\section*{Hylleraas--Undheim--MacDonald bounds in a sampled subspace}

\subsection*{Premises and general statement}

Let $\hat H$ be a real self-adjoint Hamiltonian, bounded below and restricted to one symmetry sector. Its levels in that sector are $E_1\le E_2\le\dots$, counted with multiplicity, with orthonormal eigenfunctions $\psi_k$. The levels considered lie below any continuous spectrum. For H$_2$ with clamped nuclei, take the sector ${}^1\Sigma_g^+$ at one bond length. The label X denotes its lowest level and EF its second, so the EF state is $k=2$.

Choose $M$ real, linearly independent many-body functions $\phi_1,\dots,\phi_M$ of the sector, in the domain of $\hat H$. Making the Rayleigh quotient $\langle u|\hat H|u\rangle/\langle u|u\rangle$ stationary for $u=\sum_j c_j\phi_j$ gives
\begin{equation}
H\mathbf c=\lambda S\mathbf c,\qquad
H_{ij}=\langle\phi_i|\hat H|\phi_j\rangle,\qquad
S_{ij}=\langle\phi_i|\phi_j\rangle .
\label{eq:ritz}
\end{equation}
$H$ is symmetric and $S$ is positive definite. Hence there are $M$ real roots $\lambda_1(M)\le\dots\le\lambda_M(M)$, and their functions $u_k$ can be chosen orthonormal, with $\langle u_k|\hat H|u_l\rangle=\lambda_k\delta_{kl}$. An invertible change of basis multiplies $\det(H-\lambda S)$ by a nonzero constant, so the roots are fixed by the span $V_M$ of the basis.

The Hylleraas--Undheim--MacDonald theorem has two parts. For $k\le M$,
\begin{equation}
\lambda_k(M)\ge E_k ,
\label{eq:bound}
\end{equation}
and, if one independent function is added while the first $M$ are kept,
\begin{equation}
\lambda_k(M+1)\le\lambda_k(M)\le\lambda_{k+1}(M+1).
\label{eq:interlace}
\end{equation}

\emph{Proof of the bound.} On the span of $u_1,\dots,u_k$ the Rayleigh quotient is at most $\lambda_k(M)$. This span has dimension $k$, so it contains a nonzero function that meets the $k-1$ linear conditions of orthogonality to $\psi_1,\dots,\psi_{k-1}$. By the spectral theorem the quotient of that function is at least $E_k$. This gives \eqref{eq:bound}.

\emph{Proof of interlacing.} The projection of $\hat H$ on $V_{M+1}$ has the levels $\lambda_k(M+1)$, and $V_M$ is a trial space for it. Then \eqref{eq:bound} is the left inequality of \eqref{eq:interlace}. Apply the same argument to minus the projected operator: the $j$th largest root in $V_M$ is at most the $j$th largest in $V_{M+1}$. Setting $j=M+1-k$ gives the right inequality.

Thus for $M\ge2$ the second root bounds the EF energy from above, and enlarging the basis cannot raise it. The ground state $\psi_1$ need not be known.

\subsection*{Three-configuration model}

A second root requires $M\ge2$, and a basis that spans the whole sector returns the levels themselves. The smallest sector in which $\lambda_2$ can differ from $E_2$ therefore has three dimensions.

Take three orthonormal ${}^1\Sigma_g^+$ configurations: covalent $|\mathrm C\rangle$, ionic $|\mathrm I\rangle$, and $|\mathrm R\rangle$ with one electron promoted to an outer orbital. Assume equally spaced diagonal energies, with spacing $\Delta>0$ and zero at the ionic configuration. Assume that the ionic configuration couples to each of the others with $-g$, $g>0$, and that these two do not couple directly. In the order C, I, R,
\begin{equation}
\hat H=\begin{pmatrix}-\Delta&-g&0\\-g&0&-g\\0&-g&\Delta\end{pmatrix}.
\label{eq:model}
\end{equation}
The assumed values are $\Delta=7$ eV and $g=4$ eV. All energies below belong to this model, whose second level stands for the EF state.

With $W=\sqrt{\Delta^2+2g^2}$, the characteristic polynomial is $\det(E-\hat H)=E(E^2-W^2)$. The levels and eigenvectors are
\begin{equation}
\begin{aligned}
E_1&=-W, & \psi_1&=(W+\Delta,\;2g,\;W-\Delta)/(2W),\\
E_2&=0, & \psi_2&=(g,\;-\Delta,\;-g)/W,\\
E_3&=W, & \psi_3&=(W-\Delta,\;-2g,\;W+\Delta)/(2W).
\end{aligned}
\label{eq:levels}
\end{equation}
The excitation energy is $E_2-E_1=W=9.000$ eV.

\subsection*{Nested bases}

Define a normalised function with a mixing angle $\theta$,
\begin{equation}
|\chi\rangle=\cos\theta\,|\mathrm I\rangle+\sin\theta\,|\mathrm R\rangle ,
\end{equation}
and add basis functions in the order
\begin{equation}
\phi_1=|\mathrm C\rangle,\qquad
\phi_2=|\mathrm C\rangle+|\chi\rangle,\qquad
\phi_3=-\sin\theta\,|\mathrm I\rangle+\cos\theta\,|\mathrm R\rangle .
\end{equation}
For $M=1$ the root is $\lambda_1(1)=-\Delta$. For $M=3$ the basis is complete and $\lambda_k(3)=E_k$. For $M=2$ we need
\begin{equation}
\begin{aligned}
a&=\langle\mathrm C|\hat H|\mathrm C\rangle=-\Delta,\\
b&=\langle\mathrm C|\hat H|\chi\rangle=-g\cos\theta,\\
d&=\langle\chi|\hat H|\chi\rangle=\Delta\sin^2\theta-2g\sin\theta\cos\theta .
\end{aligned}
\end{equation}
The matrices of \eqref{eq:ritz} are
\begin{equation}
H=\begin{pmatrix}a&a+b\\a+b&a+2b+d\end{pmatrix},\qquad
S=\begin{pmatrix}1&1\\1&2\end{pmatrix}.
\end{equation}
In $H-\lambda S$ subtract the first row from the second, then the first column from the second. This is the change to the orthonormal basis $(\mathrm C,\chi)$, and it leaves
\begin{equation}
p(\lambda)=\det(H-\lambda S)=(\lambda-a)(\lambda-d)-b^2 ,
\label{eq:p}
\end{equation}
with the roots
\begin{equation}
\lambda_{1,2}(2)=\frac{a+d}{2}\mp\sqrt{\frac{(d-a)^2}{4}+b^2}.
\label{eq:roots}
\end{equation}

\subsection*{The inequalities in closed form}

The polynomial $p$ is negative between its roots and positive outside them. Evaluate it at the root for $M=1$ and at the three roots for $M=3$, using $W^2=\Delta^2+2g^2$. Each value is a square with a fixed sign:
\begin{equation}
\begin{aligned}
p(-\Delta)&=-g^2\cos^2\theta,\\
p(E_1)&=\tfrac12\left[(W-\Delta)\cos\theta-2g\sin\theta\right]^2,\\
p(E_2)&=-\left(\Delta\sin\theta-g\cos\theta\right)^2,\\
p(E_3)&=\tfrac12\left[(W+\Delta)\cos\theta+2g\sin\theta\right]^2 .
\end{aligned}
\label{eq:squares}
\end{equation}
The first line places $\lambda_1(1)$ in the closed interval between the two roots, and the third does the same for $E_2$. The second and fourth exclude $E_1$ and $E_3$ from the open interval. Since $E_1<E_2<E_3$, for every $\theta$
\begin{equation}
\begin{gathered}
\lambda_1(2)\le\lambda_1(1)\le\lambda_2(2),\\
E_1\le\lambda_1(2)\le E_2\le\lambda_2(2)\le E_3 .
\end{gathered}
\label{eq:chain}
\end{equation}
The first line is \eqref{eq:interlace} for the step from one function to two. The second is \eqref{eq:interlace} for the step from two to three, and it contains the bound \eqref{eq:bound} for both roots. The model thus reproduces the general statement by direct algebra.

The figure compares the two roots \eqref{eq:roots}, as functions of $\theta$, with the three levels and with $\lambda_1(1)=-\Delta$, for $\Delta=7$ eV and $g=4$ eV. The lower root stays between $E_1$ and $\lambda_1(1)$ and the upper root between $E_2$ and $E_3$, each touching its limits without crossing them. The lower root reaches $E_1$ and the upper root reaches $E_2$ at different angles, $\theta_1$ and $\theta_2$, which are found next.

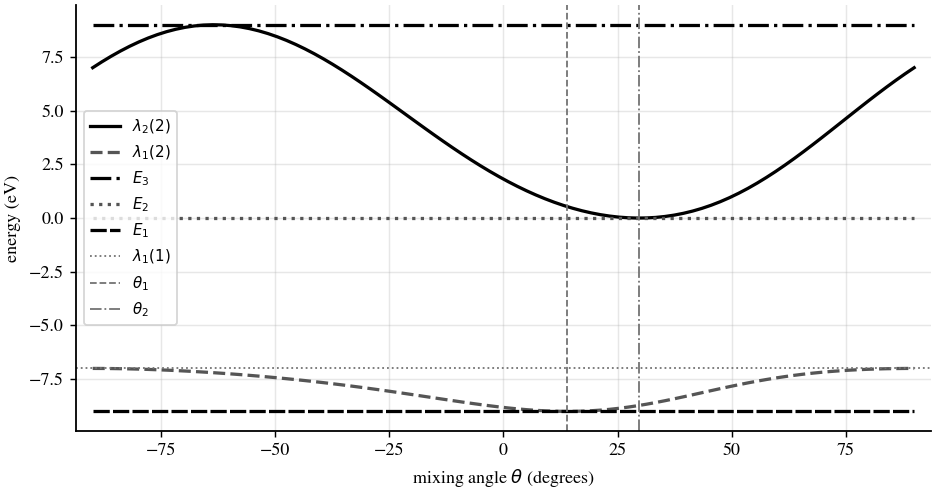

Equality occurs. By \eqref{eq:squares}, $p(E_1)$ and $p(E_2)$ vanish, respectively, at the angles
\begin{equation}
\tan\theta_1=\frac{W-\Delta}{2g},\qquad \tan\theta_2=\frac{g}{\Delta}.
\end{equation}
Comparison with \eqref{eq:levels} shows that $V_2$ contains $\psi_1$ at $\theta_1$ and $\psi_2$ at $\theta_2$. At $\theta_2$ the roots are
\begin{equation}
\lambda_1(2)=-\frac{\Delta W^2}{\Delta^2+g^2},\qquad \lambda_2(2)=0 .
\end{equation}
The table lists the roots in eV.

\begin{center}
\begin{tabular}{llrrr}
\hline
$M$ & $\theta$ & $\lambda_1$ & $\lambda_2$ & $\lambda_2-\lambda_1$\\
\hline
1 & any & $-7.000$ & -- & --\\
2 & $0$ & $-8.815$ & $1.815$ & $10.630$\\
2 & $\theta_1=14.0^\circ$ & $-9.000$ & $0.529$ & $9.529$\\
2 & $\theta_2=29.7^\circ$ & $-8.723$ & $0$ & $8.723$\\
2 & $\pi/4$ & $-8.058$ & $0.558$ & $8.617$\\
3 & any & $-9.000$ & $0$ & $9.000$\\
\hline
\end{tabular}
\end{center}

Three consequences follow.

\begin{enumerate}
\item The second root can equal $E_2$ while the first lies above $E_1$, as it does at $\theta_2$.
\item The difference of two roots is no bound on the excitation energy. It exceeds $W$ at $\theta_1$ and falls short of $W$ at $\theta_2$.
\item Orthogonality to an approximate ground state gives no bound on $E_2$. At $\theta=\pi/4$ the function $\chi$ is orthogonal to $\phi_1$, yet its energy $d=\Delta/2-g=-0.500$ eV lies below $E_2=0$. Diagonalisation also removes the coupling $b$. By \eqref{eq:p} it raises the upper energy by $b^2/(\lambda_2-a)=1.058$ eV, which restores the bound.
\end{enumerate}

\subsection*{Sampled matrices}

In variational Monte Carlo the matrix elements are replaced by sample means. Draw $N$ independent configurations $x_\nu$ from a normalised probability $\rho(x)>0$, and define
\begin{equation}
\tilde S_{ij}=\frac1N\sum_{\nu=1}^N\frac{\phi_i(x_\nu)\,\phi_j(x_\nu)}{\rho(x_\nu)},\qquad
\tilde H_{ij}=\frac1N\sum_{\nu=1}^N\frac{\phi_i(x_\nu)\,(\hat H\phi_j)(x_\nu)}{\rho(x_\nu)} .
\label{eq:est}
\end{equation}
Their expectation values are $S_{ij}$ and $H_{ij}$. We leave $\tilde H$ unsymmetrised and write $\tilde\lambda_k$ for the roots of $\det(\tilde H-\lambda\tilde S)=0$. Both estimators are bilinear in the basis functions, so for a given sample these roots are again unchanged by a change of basis.

In the model $x$ is C, I or R. Work in the basis $(\mathrm C,\chi)$, with $0<\theta<\pi/2$, and sample the mean of the two squared functions:
\begin{equation}
\rho=\tfrac12\left(1,\;\cos^2\theta,\;\sin^2\theta\right).
\end{equation}
A sample is described by its counts $N_{\mathrm C}$, $N_{\mathrm I}$, $N_{\mathrm R}$. Put
\begin{equation}
n=N_{\mathrm I}+N_{\mathrm R},\qquad q=N_{\mathrm R}/n ,
\end{equation}
and require $N_{\mathrm C}\ge1$ and $n\ge1$. At fixed $n$ the count $N_{\mathrm R}$ is binomial, with $n$ trials and probability $\sin^2\theta$.

From \eqref{eq:model},
\begin{equation}
\begin{aligned}
\hat H|\mathrm C\rangle&=(-\Delta,\;-g,\;0),\\
\hat H|\chi\rangle&=(-g\cos\theta,\;-g\sin\theta,\;\Delta\sin\theta-g\cos\theta).
\end{aligned}
\end{equation}
Insertion in \eqref{eq:est} gives $\tilde S=(2/N)\,\mathrm{diag}(N_{\mathrm C},n)$. The sampled roots are then the eigenvalues of
\begin{equation}
A(q)=\tilde S^{-1}\tilde H=
\begin{pmatrix}
-\Delta&-g\cos\theta\\
-g(1-q)/\cos\theta&\;q(\Delta-g\cot\theta)-g(1-q)\tan\theta
\end{pmatrix}.
\label{eq:A}
\end{equation}
The product of the off-diagonal elements is $g^2(1-q)\ge0$, so both roots are real. At the mean value $q=\sin^2\theta$, $A$ is the symmetric matrix with elements $a$, $b$, $d$, and \eqref{eq:roots} is recovered. At any other $q$ it is not symmetric, so it is not the matrix of $\hat H$ in an orthonormal basis, and the proof of \eqref{eq:bound} does not apply.

The product of the sampled roots is
\begin{equation}
\det A=\left(\Delta\sin\theta-g\cos\theta\right)
\left[\frac{g(1-q)}{\cos\theta}-\frac{q\Delta}{\sin\theta}\right].
\label{eq:det}
\end{equation}
This takes the place of $p(E_2)$ in \eqref{eq:squares}. One factor of the square now depends on the sample, and the product can have either sign.

At $\theta_2$ the first factor vanishes and the trace is $-\Delta-(1-q)g^2/\Delta<0$. Hence $\tilde\lambda_2=E_2$ for every sample. This is the zero-variance property: if $\sum_jc_j\phi_j$ is an eigenfunction with energy $E$, then $\tilde H\mathbf c=E\tilde S\mathbf c$ holds term by term in \eqref{eq:est}.

\subsection*{Probability of a root below the level}

Take $\theta=\pi/4$ and $\Delta>g$, as for the assumed values. Then
\begin{equation}
\operatorname{tr}A=-g-(1-q)\Delta,\qquad
\det A=(\Delta-g)\left[g-q(\Delta+g)\right],
\label{eq:trdet}
\end{equation}
and the upper root is
\begin{equation}
\tilde\lambda_2(q)=\tfrac12\left[-g-(1-q)\Delta+\sqrt{(\Delta-g+q\Delta)^2+4g^2(1-q)}\right].
\label{eq:noisy}
\end{equation}
The trace is negative. The upper root is therefore negative if the determinant is positive, and non-negative otherwise:
\begin{equation}
\tilde\lambda_2<E_2\quad\Longleftrightarrow\quad q<q_*=\frac{g}{\Delta+g}=0.364.
\label{eq:threshold}
\end{equation}

As an example take $N_{\mathrm C}=10$, $N_{\mathrm I}=7$ and $N_{\mathrm R}=3$. Then $q=0.3$ and $\tilde\lambda_2=-0.243$ eV. This lies below $E_2=0$, whereas the unsampled root is $0.558$ eV.

The same sample breaks interlacing. For $M=3$ let $\Phi$ be the square matrix whose columns are the basis functions, and let $w$ be diagonal with entries $N_x/(N\rho(x))$. Then $\tilde S=\Phi^{\mathsf T}w\Phi$ and $\tilde H=\Phi^{\mathsf T}w\hat H\Phi$. All three counts are positive, so $w$ is invertible and $\tilde S^{-1}\tilde H=\Phi^{-1}\hat H\Phi$ has the eigenvalues $E_k$. Adding $\phi_3$ thus raises the second root from $-0.243$ eV to zero, contrary to \eqref{eq:interlace}.

At fixed $n$, the probability of the event \eqref{eq:threshold} is a binomial tail,
\begin{equation}
P(n)=2^{-n}\sum_{0\le m<nq_*}\binom nm .
\label{eq:P}
\end{equation}
The term $m=0$ gives a lower limit. Hoeffding's inequality for independent trials, with $q_*<1/2$, gives an upper one:
\begin{equation}
2^{-n}\le P(n)\le\exp\left[-2n\left(\tfrac12-q_*\right)^2\right].
\end{equation}
So a violation has nonzero probability at every finite $n$, and this probability tends to zero as $n\to\infty$.

To compare the noise with the margin $\lambda_2-E_2$, differentiate $\tilde\lambda^2-\tilde\lambda\operatorname{tr}A+\det A=0$ with respect to $q$, using \eqref{eq:trdet}. At $q=1/2$,
\begin{equation}
\kappa=\frac{d\tilde\lambda_2}{dq}=\frac{\Delta\lambda_2+\Delta^2-g^2}{\lambda_2-\lambda_1}=4.28\ \text{eV},
\end{equation}
where $\lambda_1$ and $\lambda_2$ are the roots \eqref{eq:roots} at $\theta=\pi/4$. The variance of $q$ is $1/(4n)$, so the root linearised in $q$ has the standard deviation $\sigma=\kappa/(2\sqrt n)$. This equals the margin at $n=[\kappa/(2\lambda_2)]^2=14.7$. The table gives $\sigma$ together with $P(n)$ from \eqref{eq:P}.

\begin{center}
\begin{tabular}{rccc}
\hline
$n$ & largest $N_{\mathrm R}$ with $\tilde\lambda_2<E_2$ & $\sigma$ (eV) & $P(n)$\\
\hline
10 & 3 & 0.677 & 0.1719\\
30 & 10 & 0.391 & 0.0494\\
100 & 36 & 0.214 & 0.0033\\
\hline
\end{tabular}
\end{center}

\subsection*{Range of validity}

The bound \eqref{eq:bound} rests on a self-adjoint Hamiltonian bounded below, on linearly independent functions of one symmetry sector, and on counting roots and levels from the bottom of that sector. Interlacing \eqref{eq:interlace} rests in addition on nested bases. Both use the matrix elements \eqref{eq:ritz} themselves. Under these premises the model gives \eqref{eq:chain} for every $\theta$. With the unbiased estimates \eqref{eq:est} in their place, at $\theta=\pi/4$ and $\Delta>g$, its second root falls below the model's EF level with the probability \eqref{eq:P}.